Dear Jonas,

The three successive metal--carbon dissociation enthalpies of trimethylantimony add up to a total fixed by the formation enthalpies of the molecule, the gaseous metal atom and the methyl radical. With this total and two of the steps you can calculate the remaining step. I derive the rule, then its consequence for a weak second bond, and then the corrections needed when your two steps come from decomposition rates.

\paragraph{Premises and conventions.}
Write M for antimony and R for the methyl radical $\mathrm{CH_3}$, so that $\mathrm{MR_3}$ is trimethylantimony. The steps are
\begin{equation}
\begin{aligned}
\mathrm{MR_3} &\rightarrow \mathrm{MR_2}+\mathrm{R} &&(D_1),\\
\mathrm{MR_2} &\rightarrow \mathrm{MR}+\mathrm{R} &&(D_2),\\
\mathrm{MR} &\rightarrow \mathrm{M}+\mathrm{R} &&(D_3).
\end{aligned}
\label{eq:steps}
\end{equation}
Here $D_j$ is the molar reaction enthalpy of step $j$, positive when heat is absorbed. I use four premises.

\begin{enumerate}
\item All species in (\ref{eq:steps}) are ideal gases. Their molar enthalpies then depend on temperature and not on pressure or on the other species present.
\item Each species has its internal states populated thermally at the temperature $T$, so that its molar enthalpy is a definite function of $T$.
\item The three enthalpies $D_1$, $D_2$, $D_3$ refer to the same $T$.
\item Each step releases the same species R, and the last step leaves free gaseous atoms M.
\end{enumerate}

Let $h_k(T)$ be the formation enthalpy of gaseous $\mathrm{MR}_k$, with $k=0,1,2,3$, and let $r(T)$ be that of gaseous R. Both are counted from the elements in their reference phases at the same $T$. Thus $h_0$ is the formation enthalpy of the gaseous metal atom.

\paragraph{One step.}
Let $w_{\mathrm M}$ be the enthalpy of the elemental material that supplies one mole of M, and $w_{\mathrm R}$ that of the carbon and hydrogen that supply one mole of R. By the definition of a formation enthalpy, the molar enthalpies are
\begin{equation}
H(\mathrm{MR}_k)=w_{\mathrm M}+k\,w_{\mathrm R}+h_k,
\qquad
H(\mathrm R)=w_{\mathrm R}+r .
\label{eq:absolute}
\end{equation}
Step $j$ starts from $\mathrm{MR}_k$ with $k=4-j$ and ends at $\mathrm{MR}_{k-1}+\mathrm R$. Its enthalpy is products minus reactant:
\begin{equation}
\begin{aligned}
D_{4-k}&=H(\mathrm{MR}_{k-1})+H(\mathrm R)-H(\mathrm{MR}_k)\\
&=\bigl[w_{\mathrm M}+(k-1)w_{\mathrm R}+w_{\mathrm R}-w_{\mathrm M}-k\,w_{\mathrm R}\bigr]
+h_{k-1}+r-h_k\\
&=h_{k-1}+r-h_k .
\end{aligned}
\label{eq:onestep}
\end{equation}
The bracket vanishes because the step conserves atoms. The choice of elemental reference phase therefore drops out of every $D_j$.

\paragraph{The sum.}
Written out, (\ref{eq:onestep}) gives
\begin{equation}
D_1=h_2+r-h_3,\qquad
D_2=h_1+r-h_2,\qquad
D_3=h_0+r-h_1 .
\label{eq:three}
\end{equation}
On addition, $h_2$ enters once with each sign, and so does $h_1$. Both cancel, and $r$ enters three times:
\begin{equation}
S\equiv D_1+D_2+D_3=h_0+3r-h_3 .
\label{eq:sum}
\end{equation}
This is the sum rule. In words, the total is the formation enthalpy of the gaseous metal atom, plus three times that of the radical, minus that of the gaseous trialkyl. The mean bond enthalpy is defined as one third of this total,
\begin{equation}
B\equiv\frac{S}{3}=\frac{h_0+3r-h_3}{3}.
\label{eq:mean}
\end{equation}
Neither $S$ nor $B$ requires a formation enthalpy of the fragments $\mathrm{MR_2}$ and $\mathrm{MR}$. Once $S$ is known, two steps determine the third; for instance
\begin{equation}
D_3=S-D_1-D_2 .
\label{eq:third}
\end{equation}

The fourth premise matters when the metal ends up in a solid. Condensing one mole of gaseous M into its reference phase at $T$ has the enthalpy $-h_0$, by the definition of $h_0$. The overall reaction from $\mathrm{MR_3}$ to that phase and three free radicals then has the enthalpy $S-h_0=3r-h_3$, which is not the sum of the three bond enthalpies unless $h_0=0$.

\paragraph{What a weak second bond implies.}
The fragments cancel from the total, but they decide how it is shared. Draw a straight line in $k$ through the end values $h_0$ and $h_3$, and measure the two fragments from it:
\begin{equation}
u_1=h_1-\frac{2h_0+h_3}{3},\qquad
u_2=h_2-\frac{h_0+2h_3}{3}.
\label{eq:u}
\end{equation}
Solve (\ref{eq:u}) for $h_1$ and $h_2$ and insert them in (\ref{eq:three}). For the first step,
\begin{equation}
D_1=u_2+\frac{h_0+2h_3}{3}+r-h_3
=u_2+\frac{h_0+3r-h_3}{3}=B+u_2 .
\end{equation}
The other two follow in the same way:
\begin{equation}
\begin{aligned}
D_2&=u_1-u_2+\frac{2h_0+h_3-h_0-2h_3}{3}+r=B+u_1-u_2,\\
D_3&=h_0+r-u_1-\frac{2h_0+h_3}{3}=B-u_1 .
\end{aligned}
\label{eq:shared}
\end{equation}
Raising the enthalpy of $\mathrm{MR_2}$ by some amount strengthens the first bond and weakens the second by that same amount. Lowering the enthalpy of $\mathrm{MR}$ weakens the second bond and strengthens the third, again by equal amounts.

Now let the second bond be weaker than the mean, $D_2<B$. From (\ref{eq:sum}) and (\ref{eq:mean}),
\begin{equation}
D_1+D_3=3B-D_2 .
\label{eq:pair}
\end{equation}
The larger of two numbers is their average plus half the size of their difference, so
\begin{equation}
\begin{aligned}
\max(D_1,D_3)&=\frac{D_1+D_3}{2}+\frac{|D_1-D_3|}{2}\\
&\ge\frac{3B-D_2}{2}=B+\frac{B-D_2}{2}.
\end{aligned}
\label{eq:bound}
\end{equation}
At least one of the other bonds therefore exceeds the mean by half the deficit of the second bond or more. Equality holds when $D_1=D_3$. The rule does not tell you which of the two is the stronger; for that you need one of them separately.

\paragraph{Bringing the total to the reactor temperature.}
Suppose the formation enthalpies are known at $T_0$, while the two steps are measured at $T$. The third premise then requires $S(T)$. For an ideal gas at constant composition, $dH/dT=C$, where $C$ is the molar heat capacity at constant pressure. Since the elemental terms cancel from $S$, we may write $S=H(\mathrm M)+3H(\mathrm R)-H(\mathrm{MR_3})$ and integrate:
\begin{equation}
S(T)=S(T_0)+\int_{T_0}^{T}\bigl[C_{\mathrm M}+3C_{\mathrm R}-C_{\mathrm{MR_3}}\bigr]\,dT' .
\label{eq:kirchhoff}
\end{equation}
With $\bar C$ denoting the average of a heat capacity over the interval from $T_0$ to $T$, this becomes
\begin{equation}
S(T)=S(T_0)+\Delta\bar C\,(T-T_0),\qquad
\Delta\bar C=\bar C_{\mathrm M}+3\bar C_{\mathrm R}-\bar C_{\mathrm{MR_3}} .
\label{eq:shift}
\end{equation}
The heat capacities of the elements do not appear.

\paragraph{From an activation energy to a bond enthalpy.}
If a step is measured through its rate, the Arrhenius slope must be converted before it enters (\ref{eq:third}). Let $k_{\mathrm f}$ be the rate constant of an elementary dissociation in (\ref{eq:steps}) and $k_{\mathrm r}$ that of the reverse recombination. Take both in the high-pressure limit, where the reactants on either side keep thermal populations, and express both through concentrations. Detailed balance gives $k_{\mathrm f}/k_{\mathrm r}=K_c$.

Let $K_p$ be the dimensionless equilibrium constant, with partial pressures divided by a fixed standard pressure $p^\circ$. One mole of gas becomes two, and each partial pressure is $R_{\mathrm g}T$ times a concentration, where $R_{\mathrm g}$ is the gas constant. Hence
\begin{equation}
K_c=K_p\,\frac{p^\circ}{R_{\mathrm g}T}.
\label{eq:kc}
\end{equation}
Define each activation energy by the local slope, $E=R_{\mathrm g}T^2\,d\ln k/dT$. The van 't Hoff equation for ideal gases is $d\ln K_p/dT=D/(R_{\mathrm g}T^2)$. Taking the logarithm of (\ref{eq:kc}) and differentiating,
\begin{equation}
E_{\mathrm f}-E_{\mathrm r}
=R_{\mathrm g}T^2\frac{d\ln K_c}{dT}
=R_{\mathrm g}T^2\left(\frac{D}{R_{\mathrm g}T^2}-\frac1T\right)
=D-R_{\mathrm g}T .
\end{equation}
The bond enthalpy at the temperature of the rate measurement is therefore
\begin{equation}
D=E_{\mathrm f}-E_{\mathrm r}+R_{\mathrm g}T .
\label{eq:convert}
\end{equation}
If the recombination has zero activation energy, $D=E_{\mathrm f}+R_{\mathrm g}T$. With $E_1$ and $E_2$ the forward activation energies of the first two steps, both measured at $T$, equations (\ref{eq:third}), (\ref{eq:shift}) and (\ref{eq:convert}) combine to
\begin{equation}
D_3(T)=S(T_0)+\Delta\bar C\,(T-T_0)-E_1-E_2-2R_{\mathrm g}T .
\label{eq:working}
\end{equation}

\paragraph{Uncertainty of the inferred step.}
Equation (\ref{eq:working}) is linear in its inputs. Let the errors of $h_0$, $r$, $h_3$, $E_1$ and $E_2$ be independent, with standard uncertainties $\sigma_0$, $\sigma_r$, $\sigma_{\mathrm{MR_3}}$, $\sigma_1$ and $\sigma_2$, and hold the temperatures, heat capacities and recombination energies fixed. The variance is the sum of the input variances, each multiplied by the square of its coefficient. The coefficient of $r$ is 3, and the others are $\pm1$:
\begin{equation}
\sigma^2(D_3)=\sigma_0^2+9\sigma_r^2+\sigma_{\mathrm{MR_3}}^2+\sigma_1^2+\sigma_2^2 .
\label{eq:sigma}
\end{equation}
An error in the formation enthalpy of the radical thus counts threefold in $D_3$.

\paragraph{Numerical illustration.}
Take a model molecule with the stoichiometry of trimethylantimony. Its energies, heat capacities and uncertainties below are assumed, so the results belong to the model and are not measured properties of the compound. At $T_0=$ 298.15 K the assumed formation enthalpies are $h_0=$ 260, $r=$ 145 and $h_3=$ 30 kJ/mol. Equation (\ref{eq:sum}) gives
\begin{equation}
S(T_0)=260+3\times 145-30=665.0\ \mathrm{kJ/mol}.
\end{equation}

The rates are taken at $T=$ 700 K. The assumed average heat capacities are $\bar C_{\mathrm M}=$ 21, $\bar C_{\mathrm R}=$ 46 and $\bar C_{\mathrm{MR_3}}=$ 150 J/(mol K), so $\Delta\bar C=$ 9.0 J/(mol K). By (\ref{eq:shift}), the total at $T$ is 668.6 kJ/mol and the mean bond enthalpy is $B=$ 222.9 kJ/mol.

Let the assumed activation energies be $E_1=$ 230 and $E_2=$ 165 kJ/mol, with zero activation energy assumed for both recombinations. Since $R_{\mathrm g}T=$ 5.8 kJ/mol, equation (\ref{eq:convert}) gives $D_1=$ 235.8 and $D_2=$ 170.8 kJ/mol. The third step follows:
\begin{equation}
D_3=668.6-235.8-170.8
=262.0\ \mathrm{kJ/mol}.
\end{equation}

The second bond lies 52.1 kJ/mol below the mean. Equation (\ref{eq:bound}) then requires one of the others to reach at least 248.9 kJ/mol, and the third bond does. The first also exceeds the mean, by 12.9 kJ/mol, and the third exceeds it by 39.1 kJ/mol. These two excesses together equal the deficit of the second bond, as (\ref{eq:pair}) demands.

Could a different split between the first and third bonds keep both below the bound? The plot varies $D_1$ and shows the $D_3$ that the sum rule then leaves, with the total held at 668.6 kJ/mol and $D_2$ at 170.8 kJ/mol. The two lines cross at the bound of 248.9 kJ/mol, and on either side of the crossing one of them lies above it, so no split avoids a bond at least that strong.

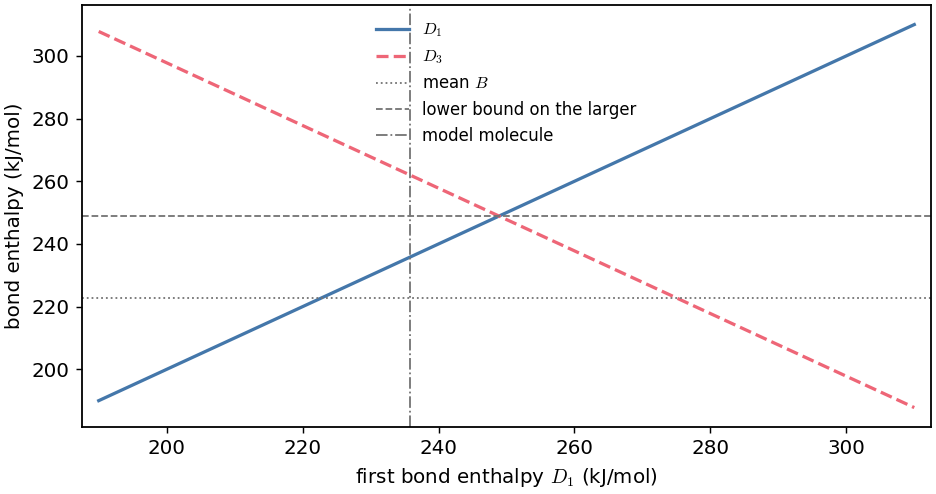

Subtracting the raw activation energies from $S(T_0)$ would have given 270.0 kJ/mol, which is too high by 8.0 kJ/mol. Finally, assume standard uncertainties of 3, 1 and 6 kJ/mol for $h_0$, $r$ and $h_3$, and of 8 and 8 kJ/mol for $E_1$ and $E_2$. Equation (\ref{eq:sigma}) then assigns $D_3$ a standard uncertainty of 13 kJ/mol.

Yours,\\
Clara